## Appendix: The Krivoglaz–Clapp–Moss formula for short-range order

### 1. Premises and conventions

A binary solid solution A–B occupies the $N$ sites $\mathbf R_i$ of a rigid Bravais lattice with periodic boundaries. The occupation number $p_i$ is 1 if site $i$ holds a B atom and 0 if it holds an A atom. The atoms interact in pairs, with energies $V^{AA}_{ij}$, $V^{AB}_{ij}=V^{BA}_{ij}$ and $V^{BB}_{ij}$ that depend on the separation $\mathbf R_i-\mathbf R_j$ and vanish beyond a finite distance. Inserting the occupations gives

$$
E=\tfrac12\sum_{i\ne j}\left[V^{AA}_{ij}(1-p_i)(1-p_j)+V^{AB}_{ij}\{p_i(1-p_j)+(1-p_i)p_j\}+V^{BB}_{ij}p_ip_j\right].
$$

The terms without $p$ are constant. The linear terms add up to $\sum_i p_i\sum_{j\ne i}(V^{AB}_{ij}-V^{AA}_{ij})$. Their coefficient is the same at every site, so they shift the chemical potential. What remains is

$$
H=\tfrac12\sum_{ij}V_{ij}\,p_ip_j,\qquad V_{ij}=V^{AA}_{ij}+V^{BB}_{ij}-2V^{AB}_{ij}\quad(i\neq j),\qquad V_{ii}=0. \tag{1}
$$

The sum runs over ordered pairs, and the factor $\tfrac12$ counts each bond once. A positive $V_{ij}$ favours unlike atoms on the pair $ij$.

The alloy is in equilibrium at temperature $T$, with $\beta=1/(k_BT)$, in the grand-canonical ensemble. A potential $\mu_i$ couples to each site, and the statistical weight is $\exp[-\beta(H-\sum_i\mu_ip_i)]$. In the unperturbed alloy all $\mu_i$ are equal, and their common value is set so that $\langle p_i\rangle=c$ with $0<c<1$. Let $m=c(1-c)$.

The Warren–Cowley parameters and the Fourier transforms are

$$
\alpha_{ij}=\frac{\langle p_ip_j\rangle-c^2}{m},\qquad
\alpha(\mathbf k)=\sum_j\alpha_{ij}\,e^{-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)},\qquad
V(\mathbf k)=\sum_jV_{ij}\,e^{-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)}. \tag{2}
$$

By translation invariance these sums do not depend on $i$. Because $V_{ij}=V_{ji}$, $V(\mathbf k)$ is real. An overbar denotes the average over the $N$ wave vectors of the Brillouin zone, $\overline{f}=N^{-1}\sum_{\mathbf k}f(\mathbf k)$.

Two sum rules follow. Since $p_i^2=p_i$, the variance on one site is $c-c^2=m$, so $\alpha_{ii}=1$. The inverse Fourier transform at zero separation then gives

$$
\overline{\alpha}=\alpha_{ii}\equiv\alpha_0=1,\qquad \overline{V}=V_{ii}=0. \tag{3}
$$

### 2. Connection with diffuse scattering

Let the atoms scatter elastically and in single scattering, with real amplitudes $f_A$ and $f_B$. The scattered amplitude at wave vector $\mathbf q$ is $A(\mathbf q)=\sum_i[f_A+(f_B-f_A)p_i]\,e^{-i\mathbf q\cdot\mathbf R_i}$. The diffuse intensity is the part of $\langle|A|^2\rangle$ that comes from fluctuations:

$$
I_D(\mathbf q)=\langle|A|^2\rangle-|\langle A\rangle|^2
=(f_B-f_A)^2\sum_{ij}(\langle p_ip_j\rangle-c^2)\,e^{-i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}
=N m\,(f_B-f_A)^2\,\alpha(\mathbf q). \tag{4}
$$

Thus $\alpha(\mathbf q)$ is the diffuse intensity in units of $Nm(f_B-f_A)^2$, the value for an alloy whose sites are occupied independently.

### 3. The fluctuation–dissipation identity

The partition function is $Z=\sum_{\{p\}}\exp[-\beta(H-\sum_i\mu_ip_i)]$. One derivative gives $\partial\ln Z/\partial\mu_i=\beta\langle p_i\rangle$. A second derivative gives

$$
\frac{\partial\langle p_i\rangle}{\partial\mu_j}=\beta\left(\langle p_ip_j\rangle-\langle p_i\rangle\langle p_j\rangle\right). \tag{5}
$$

In the homogeneous alloy the right-hand side equals $\beta m\,\alpha_{ij}$. A small site-dependent potential $\delta\mu_j$ therefore changes the mean occupations by $\delta c_i=\beta m\sum_j\alpha_{ij}\,\delta\mu_j$. This is a convolution, and with $\delta c_{\mathbf k}=\sum_i\delta c_i\,e^{-i\mathbf k\cdot\mathbf R_i}$ it becomes

$$
\delta c_{\mathbf k}=\beta m\,\alpha(\mathbf k)\,\delta\mu_{\mathbf k}. \tag{6}
$$

No approximation has entered so far. The short-range order is known once the linear response of the composition to a potential wave is known.

### 4. The mean-field response

The response is now computed approximately. The Gibbs–Bogoliubov inequality states that for any normalised trial distribution $\rho$ the grand potential satisfies $\Omega\le\langle H-\sum_i\mu_ip_i\rangle_\rho+k_BT\langle\ln\rho\rangle_\rho$. Take for $\rho$ a product of independent site distributions with mean occupations $c_i$. Because $V_{ii}=0$, every term of $H$ joins two different sites, and its average factorises. The bound is

$$
\Omega_{\rm MF}=\tfrac12\sum_{ij}V_{ij}c_ic_j-\sum_i\mu_ic_i+k_BT\sum_i\left[c_i\ln c_i+(1-c_i)\ln(1-c_i)\right]. \tag{7}
$$

Setting $\partial\Omega_{\rm MF}/\partial c_i=0$ gives the mean-field equation

$$
\ln\frac{c_i}{1-c_i}=\beta\Big(\mu_i-\sum_jV_{ij}c_j\Big). \tag{8}
$$

For equal potentials it has the uniform solution $c_i=c$ when $\mu=k_BT\ln[c/(1-c)]+V(\mathbf 0)\,c$. This is the value of $\mu$ used within the mean-field treatment.

Now let $\mu_i$ vary by $\delta\mu_i$. The derivative of $\ln[c/(1-c)]$ is $1/c+1/(1-c)=1/m$, so to first order

$$
\frac{\delta c_i}{m}=\beta\Big(\delta\mu_i-\sum_jV_{ij}\,\delta c_j\Big). \tag{9}
$$

The Fourier transform turns the sum into the product $V(\mathbf k)\,\delta c_{\mathbf k}$. Collecting the terms in $\delta c_{\mathbf k}$ gives

$$
\delta c_{\mathbf k}=\frac{\beta m}{1+m\beta V(\mathbf k)}\,\delta\mu_{\mathbf k}. \tag{10}
$$

Comparison with (6) yields the Krivoglaz form

$$
\boxed{\;\alpha_{\rm K}(\mathbf k)=\frac{1}{1+c(1-c)\,\beta V(\mathbf k)}\;} \tag{11}
$$

### 5. Stability and the temperature $T_0$

The uniform solution must be a local minimum of $\Omega_{\rm MF}$. The matrix of second derivatives is $\delta_{ij}k_BT/m+V_{ij}$. Plane waves diagonalise it, with eigenvalues $k_BT/m+V(\mathbf k)$. All of them are positive if and only if $T>T_0$, where

$$
k_BT_0=-c(1-c)\,\min_{\mathbf k}V(\mathbf k). \tag{12}
$$

If the interaction does not vanish identically, $V(\mathbf k)$ is a non-zero function with $\overline V=0$. Its minimum is then negative, and $T_0$ is positive. On cooling to $T_0$, $\alpha_{\rm K}$ diverges at the wave vectors where $V(\mathbf k)$ is smallest. $T_0$ marks the loss of local stability. The argument does not compare $\Omega_{\rm MF}$ with its value in an ordered state, so it does not exclude a discontinuous transition above $T_0$.

### 6. Violation of the sum rule

Let $y_{\mathbf k}=m\beta V(\mathbf k)$. For $T>T_0$ every $1+y_{\mathbf k}$ is positive. The algebraic identity

$$
\frac1{1+y}=1-y+\frac{y^2}{1+y}
$$

is averaged over the Brillouin zone, where $\overline y=0$ by (3):

$$
S\equiv\overline{\alpha_{\rm K}}=1+\overline{\left(\frac{y^2}{1+y}\right)}. \tag{13}
$$

The last average is positive for any non-zero interaction. Hence $S>1$ at every finite temperature above $T_0$, whereas (3) demands 1. For small $\beta$ the denominator tends to 1. Parseval's theorem, $\overline{V^2}=\sum_jV_{ij}^2$, then gives

$$
S=1+[c(1-c)\beta]^2\sum_jV_{ij}^2+O(\beta^3). \tag{14}
$$

The violation starts at second order in $\beta$. It arises because the identity (5), which holds for the full distribution, was combined with the response of an approximate one. Nothing in (8) forces that response to respect $p_i^2=p_i$.

### 7. The Clapp–Moss prefactor

The repair rests on one further premise: the dependence of (11) on $\mathbf k$ is kept, and its magnitude is multiplied by a factor $C(T)$ that does not depend on $\mathbf k$. The sum rule requires $C\,S=1$, which fixes the factor. The result is the Krivoglaz–Clapp–Moss formula

$$
\boxed{\;\alpha(\mathbf k)=\frac{C(T)}{1+c(1-c)\,\beta V(\mathbf k)},\qquad
\frac1{C(T)}=\frac1N\sum_{\mathbf k}\frac{1}{1+c(1-c)\,\beta V(\mathbf k)}\;} \tag{15}
$$

for $T>T_0$. Three consequences follow.

**Size of the factor.** Since $S>1$, one has $0<C<1$. The rescaling lowers $\alpha(\mathbf k)$ by the same ratio at all wave vectors and leaves the positions of its maxima unchanged.

**Inversion.** The reciprocal of (15) is $1/\alpha(\mathbf k)=S\,[1+m\beta V(\mathbf k)]$. Its zone average is $S$, because $\overline V=0$. Dividing by this average removes the unknown factor:

$$
V(\mathbf k)=\frac{k_BT}{c(1-c)}\left[\frac{1/\alpha(\mathbf k)}{\overline{1/\alpha}}-1\right]. \tag{16}
$$

Within the premises of (15), diffuse intensity known throughout the zone thus determines the interaction.

**High temperature.** By (14), $C=1+O(\beta^2)$. The off-diagonal parameters that follow from (15) are therefore

$$
\alpha_{ij}=-c(1-c)\,\beta V_{ij}+O(\beta^2)\qquad(i\neq j). \tag{17}
$$

### 8. Comparison with the full distribution

**First order.** Let $\delta_i=p_i-c$. Up to a constant factor, the statistical weight of the homogeneous alloy is a product distribution with mean $c$ on each site, multiplied by $\exp[-\tfrac{\beta}{2}\sum_{ij}V_{ij}\delta_i\delta_j+\eta\sum_i\delta_i]$. The number $\eta$ collects all linear terms and keeps $\langle\delta_i\rangle=0$. Averages over the product distribution carry the index 0. They obey $\langle\delta_i\rangle_0=0$ and $\langle\delta_i^2\rangle_0=m$.

To first order $\langle\delta_i\rangle=-\tfrac{\beta}{2}\sum_{jl}V_{jl}\langle\delta_i\delta_j\delta_l\rangle_0+\eta m$. With $j\ne l$ at least one site occurs once in each triple product, so these averages vanish, and $\eta$ has no first-order part. For $i\neq j$ two terms of the double sum, $(i,j)$ and $(j,i)$, contribute to the correlation:

$$
\langle\delta_i\delta_j\rangle=-\beta V_{ij}\,\langle\delta_i^2\rangle_0\langle\delta_j^2\rangle_0+O(\beta^2)=-\beta m^2V_{ij}+O(\beta^2).
$$

Division by $m$ reproduces (17). The formula is thus correct to first order in $\beta$ at every composition.

**Second order.** A crystal of two sites with one bond of energy $V$ shows what the rescaling leaves open. Its two wave vectors have $V(\mathbf k)=\pm V$. With $y=m\beta V$, the factor is $1/C=\tfrac12[1/(1+y)+1/(1-y)]=1/(1-y^2)$, and (15) gives

$$
\alpha_{12}=\frac C2\left[\frac1{1+y}-\frac1{1-y}\right]=-y=-m\beta V. \tag{18}
$$

The full distribution of this pair has the probabilities $P_{11}=c^2+m\alpha_{12}$, $P_{10}=P_{01}=m(1-\alpha_{12})$ and $P_{00}=(1-c)^2+m\alpha_{12}$. In the ratio $P_{11}P_{00}/(P_{10}P_{01})$ the chemical potential cancels, and

$$
\ln\frac{[c^2+m\alpha_{12}]\,[(1-c)^2+m\alpha_{12}]}{m^2(1-\alpha_{12})^2}=-\beta V. \tag{19}
$$

To second order in $\alpha_{12}$ the left-hand side is $\alpha_{12}/m-(1-2c)^2\alpha_{12}^2/(2m^2)$. Solving for $\alpha_{12}$ order by order gives

$$
\alpha_{12}=-m\beta V+\tfrac12\,m\,(1-2c)^2(\beta V)^2+O(\beta^3). \tag{20}
$$

The second term is absent from (18) and vanishes for $c=\tfrac12$. The prefactor therefore restores $\alpha_0=1$ to all orders, but it does not make every $\alpha_{ij}$ correct at second order.

### 9. The bcc lattice with nearest-neighbour interaction

Let the lattice be body-centred cubic with cube edge $a$, and let $V_{ij}=V_1>0$ for the 8 nearest neighbours at $\tfrac a2(\pm1,\pm1,\pm1)$ and zero otherwise. Summing the phase factors gives

$$
V(\mathbf k)=8V_1\,g(\mathbf k),\qquad g(\mathbf k)=\cos\frac{k_xa}2\cos\frac{k_ya}2\cos\frac{k_za}2 . \tag{21}
$$

The function $g$ lies between $-1$ and $1$. It reaches $-1$ at $\mathbf k_H=(2\pi/a)(1,0,0)$. From (12),

$$
k_BT_0=8c(1-c)V_1,\qquad m\beta V(\mathbf k)=t\,g(\mathbf k),\qquad t=\frac{T_0}{T}. \tag{22}
$$

For $N\to\infty$ the zone average becomes an integral. Each half-angle $k_xa/2$, $k_ya/2$, $k_za/2$ may run independently over a full period $2\pi$, because the vectors $(4\pi/a)(1,0,0)$, $(4\pi/a)(0,1,0)$ and $(4\pi/a)(0,0,1)$ belong to the reciprocal lattice. The resulting box holds 4 complete reciprocal cells, so the average over the box equals the zone average.

The first angle is integrated with

$$
\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{1+b\cos\theta}=\frac1{\sqrt{1-b^2}}\qquad(|b|<1),
$$

where $b$ is $t$ times the other two cosines. The second integration produces the complete elliptic integral $K(M)=\int_0^{\pi/2}d\theta\,(1-M\sin^2\theta)^{-1/2}$, with parameter $M$. With $z$ as the third angle, the result is

$$
S(t)=\frac1{C}=\frac4{\pi^2}\int_0^{\pi/2}K(t^2\cos^2z)\,dz . \tag{23}
$$

As $t\to1$ the integrand tends to $K(\cos^2z)$, which grows like $\ln(4/|\sin z|)$ for $z\to0$. This singularity is integrable, so $S(1)$ is finite and $C(T_0)>0$. In this model the rescaled $\alpha(\mathbf k_H)=C/(1-t)$ therefore diverges at the same $T_0$ as the unscaled one.

The plot below shows $S$ and $C=1/S$ for this model against $t=T_0/T$, together with the second-order result (14), which here reads $S\approx1+t^2/8$. The composition and $V_1$ enter only through $t$. On cooling, $S$ first follows the second-order curve away from the required value 1 and then rises above it towards $T_0$, while $C$ falls but stays well above zero.

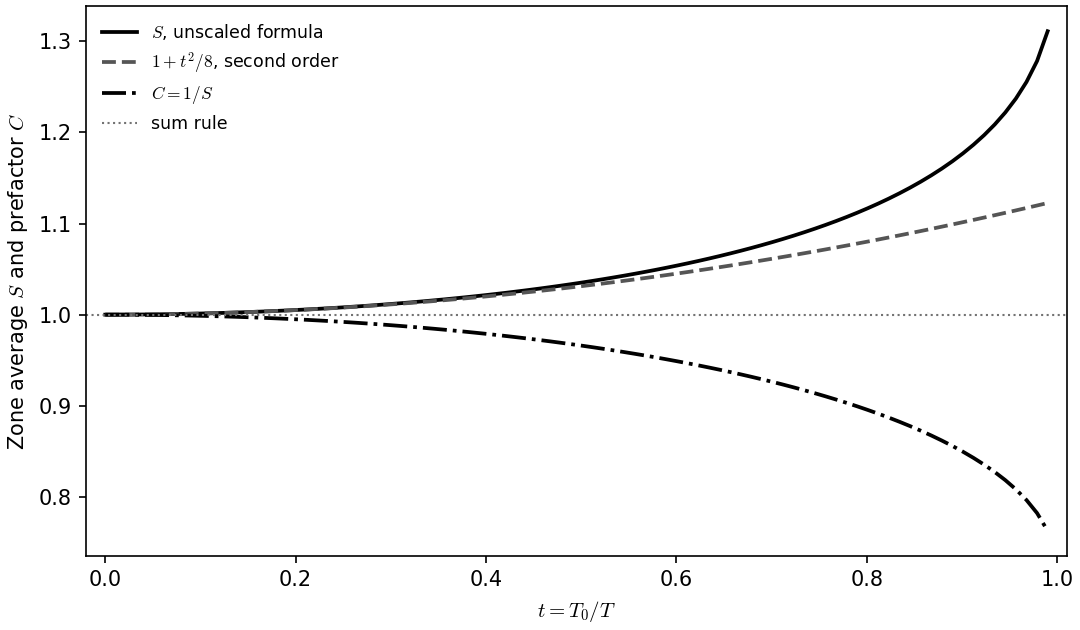

The parameter $\alpha_1$ of the first shell is the inverse transform of $\alpha(\mathbf k)$ at a nearest-neighbour vector. Averaging the phase factor over the 8 equivalent neighbours replaces it by $g$. With $g/(1+tg)=[1-1/(1+tg)]/t$,

$$
\alpha_1=C\;\overline{\left(\frac{g}{1+tg}\right)}=\frac Ct(1-S)=-\frac{1-C}{t}. \tag{24}
$$

By (2), the probability that a given neighbour of a B atom is also B is $\langle p_ip_j\rangle/c=c+(1-c)\alpha_1$. It cannot be negative, which requires $\alpha_1\ge-c/(1-c)$. The mean number of B atoms in the first shell of a B atom is

$$
n_{BB}=8\,[c+(1-c)\alpha_1]. \tag{25}
$$

### 10. Numerical illustration

A metal line is modelled as a bulk bcc solid solution with solute fraction $c=$ 0.2, in equilibrium at 700 K. Its interaction is that of Section 9, with an assumed energy $V_1=$ 40 meV. All values below are results of this model.

Equation (22) gives $T_0=$ 594 K and $t=$ 0.849. The alloy is above $T_0$, so (15) applies. The integral (23) gives $S=$ 1.14, and the prefactor is $C=1/S=$ 0.876. The unscaled formula thus exceeds the required $\alpha_0=1$ by 14.1 percent.

| Quantity | Unscaled, (11) | Rescaled, (15) |
|---|---|---|
| $\alpha_0$ | 1.14 | 1 |
| $\alpha(\mathbf k_H)$ | 6.61 | 5.79 |
| $\alpha(\mathbf 0)$ | 0.541 | 0.474 |
| $\alpha_1$ | −0.166 | −0.146 |

The rescaled $\alpha_1$ lies above its lower bound $-c/(1-c)=$ −0.250. From (25), a B atom has on average 0.667 B atoms among its 8 nearest neighbours, compared with $8c=$ 1.60 for independent occupation. By (4), the diffuse intensity at $\mathbf k_H$ is 5.79 times that of the independently occupied alloy, and at $\mathbf k\to\mathbf 0$ it is 0.474 times that value.